# Height-to-position coupling from tilted alignment illumination

**Claim.** An alignment sensor reads the position of a grating mark of period $p$ from the phase difference of diffraction orders $+n$ and $-n$. The illumination of wavelength $\lambda$ is tilted by a small angle $\theta$ in the diffraction plane. A mark height error $\Delta z$ then shifts the reading by

$$
\delta x_n=-\frac{\Delta z\,\sin\theta}{\sqrt{1-(n\lambda/p)^2}}
$$

to first order in $\sin\theta$.

## 1. Premises and conventions

- **Axes.** $x$ runs along the grating vector, $y$ along the grating lines, $z$ upward from the wafer to the sensor. The diffraction plane is the $xz$ plane.
- **Medium.** The space above the mark has refractive index 1. The wavenumber is $k=2\pi/\lambda$.
- **Wave.** Time factor $e^{-i\omega t}$. The illumination is a plane wave travelling down. Positive $\theta$ means that it also travels toward $+x$. Its electric field points along $y$, and the mark is made of isotropic, linear materials, so the field is described by one scalar $E(x,z)$.
- **Mark.** The grating is periodic over the whole illuminated region, which is treated as unbounded.
- **Displacement.** The mark and the layers below it move rigidly by $X$ along $x$ and by $\Delta z$ along $z$. The surface stays parallel to the reference plane $z=0$; local wafer slope is excluded.
- **Orders.** $n\geq1$, and both orders $\pm n$ propagate and are collected.
- **Sensor.** Its optics add a fixed phase to each order. It is calibrated at $X=0$, $\Delta z=0$ with the same tilt.

Abbreviations:

$$
s=\sin\theta,\qquad q=\frac{n\lambda}{p},\qquad g(u)=\sqrt{1-u^2}.
$$

Propagation of both orders requires $|s+q|<1$ and $|s-q|<1$.

## 2. Orders of the undisplaced mark

The incident field is

$$
E_{\rm in}=e^{i(\alpha_0x-\beta_0z)},\qquad \alpha_0=ks,\quad \beta_0=k\cos\theta .
$$

Periodicity lets the mark change the $x$ component of the wavevector by multiples of $2\pi/p$. Above the highest point of the mark the scattered field is therefore

$$
E_{\rm sc}=\sum_m r_m\,e^{i(\alpha_mx+\beta_mz)},\qquad
\alpha_m=ks+\frac{2\pi m}{p},\qquad \beta_m=\sqrt{k^2-\alpha_m^2}.
$$

The complex coefficients $r_m$ depend on the mark profile, the materials, $\lambda$ and $\theta$. They need not be equal for $+n$ and $-n$.

## 3. Orders of the displaced mark

Use coordinates that move with the mark: $x'=x-X$, $z'=z-\Delta z$. The incident field becomes

$$
E_{\rm in}=e^{i(\alpha_0X-\beta_0\Delta z)}\;e^{i(\alpha_0x'-\beta_0z')} .
$$

This is the incident wave of Section 2 times a constant. In the primed coordinates the mark is the undisplaced one. By linearity the scattered field is the old one times the same constant:

$$
E_{\rm sc}=e^{i(\alpha_0X-\beta_0\Delta z)}\sum_m r_m\,e^{i[\alpha_m(x-X)+\beta_m(z-\Delta z)]} .
$$

Collecting the factors of $e^{i(\alpha_mx+\beta_mz)}$ gives the new coefficients

$$
c_m=r_m\exp\!\left\{i\left[-\frac{2\pi m}{p}X-(\beta_0+\beta_m)\Delta z\right]\right\},
$$

where $\alpha_0-\alpha_m=-2\pi m/p$ was used.

- The term in $X$ is the position signal. It has opposite signs for $+n$ and $-n$.
- The term $\beta_0\Delta z$ comes from the downward path. It is the same for every order.
- The term $\beta_m\Delta z$ comes from the upward path. It differs between $+n$ and $-n$ when $\beta_n\neq\beta_{-n}$.

## 4. Position reading

The directions of the orders do not depend on $X$ or $\Delta z$, so the fixed sensor phases do not either. Let $\Phi_n$ be the phase of order $+n$ minus that of order $-n$ at the detector, and $\Phi_n^0$ its calibration value. The latter contains the sensor phases and $\arg r_n-\arg r_{-n}$. From Section 3,

$$
\Phi_n-\Phi_n^0=-\frac{4\pi n}{p}X-(\beta_n-\beta_{-n})\Delta z .
$$

At $\Delta z=0$ the position follows by dividing by $-4\pi n/p$. The sensor applies this rule at every height:

$$
x_n=-\frac{p}{4\pi n}\left(\Phi_n-\Phi_n^0\right)
= X+\frac{p}{4\pi n}(\beta_n-\beta_{-n})\Delta z .
$$

The phase is taken in the interval from $-\pi$ to $\pi$, which requires $|x_n|<p/(4n)$.

The height-induced shift is $\delta x_n=x_n-X$. Insert $\beta_{\pm n}=k\,g(s\pm q)$ and

$$
\frac{pk}{4\pi n}=\frac{p}{2n\lambda}=\frac1{2q}
$$

to obtain

$$
\delta x_n=\frac{\Delta z}{2q}\left[g(s+q)-g(s-q)\right].
$$

No small-angle step has been made so far.

## 5. Closed form and small tilt

Multiply and divide by $g(s+q)+g(s-q)$. The numerator becomes a difference of squares:

$$
g(s+q)^2-g(s-q)^2=(s-q)^2-(s+q)^2=-4sq .
$$

Hence

$$
\boxed{\;\delta x_n=-\frac{2\,\Delta z\,\sin\theta}{g(s+q)+g(s-q)}\;}
$$

The numerator is already of first order in $s$. To that order the denominator is needed at $s=0$, where it equals $2g(q)$. Thus

$$
\boxed{\;\delta x_n\simeq-\frac{\Delta z\,\sin\theta}{\sqrt{1-(n\lambda/p)^2}}\;}
$$

**Next term.** Since $g$ is even, $g(s-q)=g(q-s)$. A Taylor expansion about $q$ leaves the odd powers of $s$:

$$
\frac{g(q+s)-g(q-s)}{2q}=\frac1q\left[g'(q)\,s+\frac{g'''(q)}6s^3+\dots\right].
$$

With $g'(q)=-q(1-q^2)^{-1/2}$ and $g'''(q)=-3q(1-q^2)^{-5/2}$,

$$
\delta x_n=-\frac{\Delta z\,s}{\sqrt{1-q^2}}\left[1+\frac{s^2}{2(1-q^2)^2}+\dots\right].
$$

The linear result thus requires $s^2\ll2(1-q^2)^2$, in addition to two propagating orders.

**Direction of the deviation.** $g''(u)=-(1-u^2)^{-3/2}<0$, so $g$ is concave and $g(q+s)+g(q-s)\leq2g(q)$. The linear formula therefore never overstates the magnitude of the shift.

## 6. Fringe picture

Orders $+n$ and $-n$ of the mark at $X=0$, $\Delta z=0$ form fringes. A fringe is a line of constant

$$
(\alpha_n-\alpha_{-n})x+(\beta_n-\beta_{-n})z .
$$

Its slope is

$$
\frac{dx}{dz}=-\frac{\beta_n-\beta_{-n}}{\alpha_n-\alpha_{-n}}
=-\frac{p}{4\pi n}(\beta_n-\beta_{-n})
\simeq\frac{\sin\theta}{\sqrt{1-q^2}} .
$$

For $\theta>0$ the fringes lean toward $+x$ as they rise. Raising the mark carries this pattern up by $\Delta z$. In the fixed plane $z=0$ the fringes then lie at smaller $x$ by $\Delta z\,dx/dz$. This reproduces the magnitude and the minus sign.

## 7. Check on a shallow mirror mark

Take a perfectly conducting surface

$$
z=\Delta z+a\cos\!\left[\frac{2\pi n(x-X)}p\right]
$$

and keep first order in $a$. The total field $E$ vanishes on the surface.

*Order zero in $a$.* The flat mirror at $z=\Delta z$ gives

$$
E^{(0)}=e^{i\alpha_0x}\left[e^{-i\beta_0z}-e^{-2i\beta_0\Delta z}e^{i\beta_0z}\right],
\qquad
\left.\partial_zE^{(0)}\right|_{\Delta z}=-2i\beta_0e^{-i\beta_0\Delta z}e^{i\alpha_0x}.
$$

*Order one in $a$.* The boundary condition expanded about $z=\Delta z$ reads

$$
E^{(1)}(x,\Delta z)=2i\beta_0a\,e^{-i\beta_0\Delta z}e^{i\alpha_0x}\cos\!\left[\frac{2\pi n(x-X)}p\right].
$$

The cosine contains the two exponentials $\tfrac12e^{\pm2\pi in(x-X)/p}$. Matching them to $c_{\pm n}e^{i(\alpha_{\pm n}x+\beta_{\pm n}\Delta z)}$ gives

$$
c_{\pm n}=i\beta_0a\;e^{\mp2\pi inX/p}\;e^{-i(\beta_0+\beta_{\pm n})\Delta z}.
$$

This is the form of Section 3 with $r_{\pm n}=i\beta_0a$.

## 8. Consequences

**Tilt reversal.** The closed form is odd in $s$. The mean of two calibrated readings taken at $+\theta$ and $-\theta$ is therefore free of this height coupling.

**Two order pairs.** Write $C_n=1/\sqrt{1-(n\lambda/p)^2}$. To first order in $s$,

$$
x_n=X-C_n\,\Delta z\sin\theta .
$$

Let two pairs, $n=1$ and $n=2$, share the same $\lambda$ and $\theta$. Multiply $x_1$ by $C_2$ and $x_2$ by $C_1$, then subtract. The height term drops out:

$$
X=\frac{C_2x_1-C_1x_2}{C_2-C_1}.
$$

Neither $\theta$ nor $\Delta z$ has to be known.

## 9. Numerical illustration: warped memory wafer

The local height error is $\Delta z=$ 500 nm and the wavelength is $\lambda=$ 780 nm. The model mark has an assumed period $p=$ 2000 nm and an assumed true position $X=$ 50 nm. The assumed illumination tilt is $\theta=$ 0.001 rad.

| Quantity | $n=1$ | $n=2$ |
|---|---|---|
| $n\lambda/p$ | 0.390 | 0.780 |
| $C_n$ | 1.09 | 1.60 |
| $\delta x_n$ (nm) | −0.543 | −0.799 |
| $x_n$ (nm) | 49.457 | 49.201 |

For $n=1$ the closed form exceeds the linear result in magnitude by a fraction 7.0 × 10⁻⁷.

The two readings differ by $x_1-x_2=$ 0.256 nm. The two-pair formula weights $x_1$ by 3.12 and $x_2$ by −2.12, and returns $X=$ 50.000 nm.

For this model mark, the height error thus moves the first-order reading by 0.543 nm toward $-x$.

Wavelength $\lambda$ is varied in the plot of the linear result for both order pairs, with $\Delta z=$ 500 nm, $p=$ 2000 nm and $\theta=$ 0.001 rad held fixed. The shift for $n=1$ changes little over this range, while that for $n=2$ is larger in magnitude throughout and grows steeply as $\lambda$ approaches $p/2$.

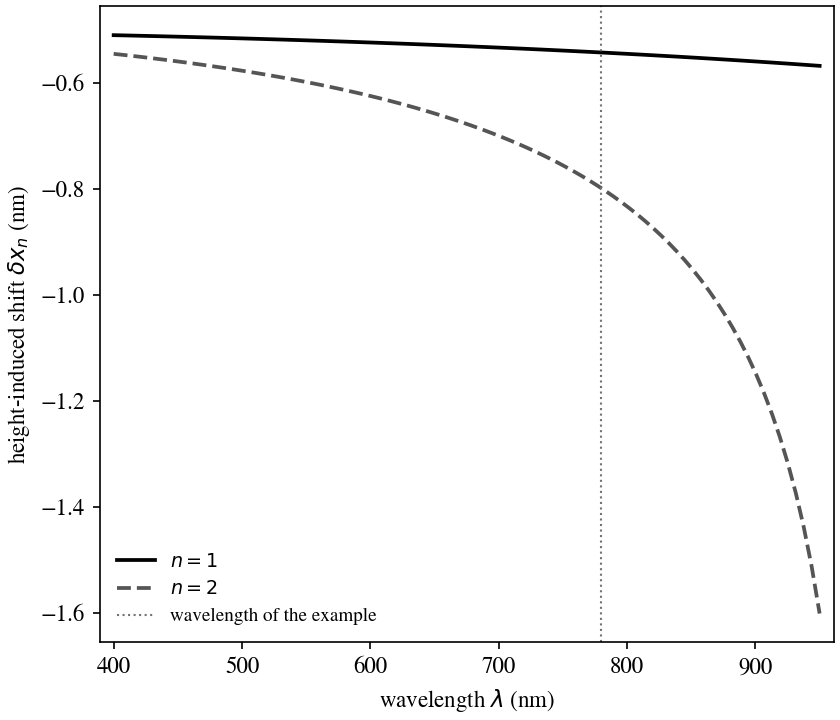

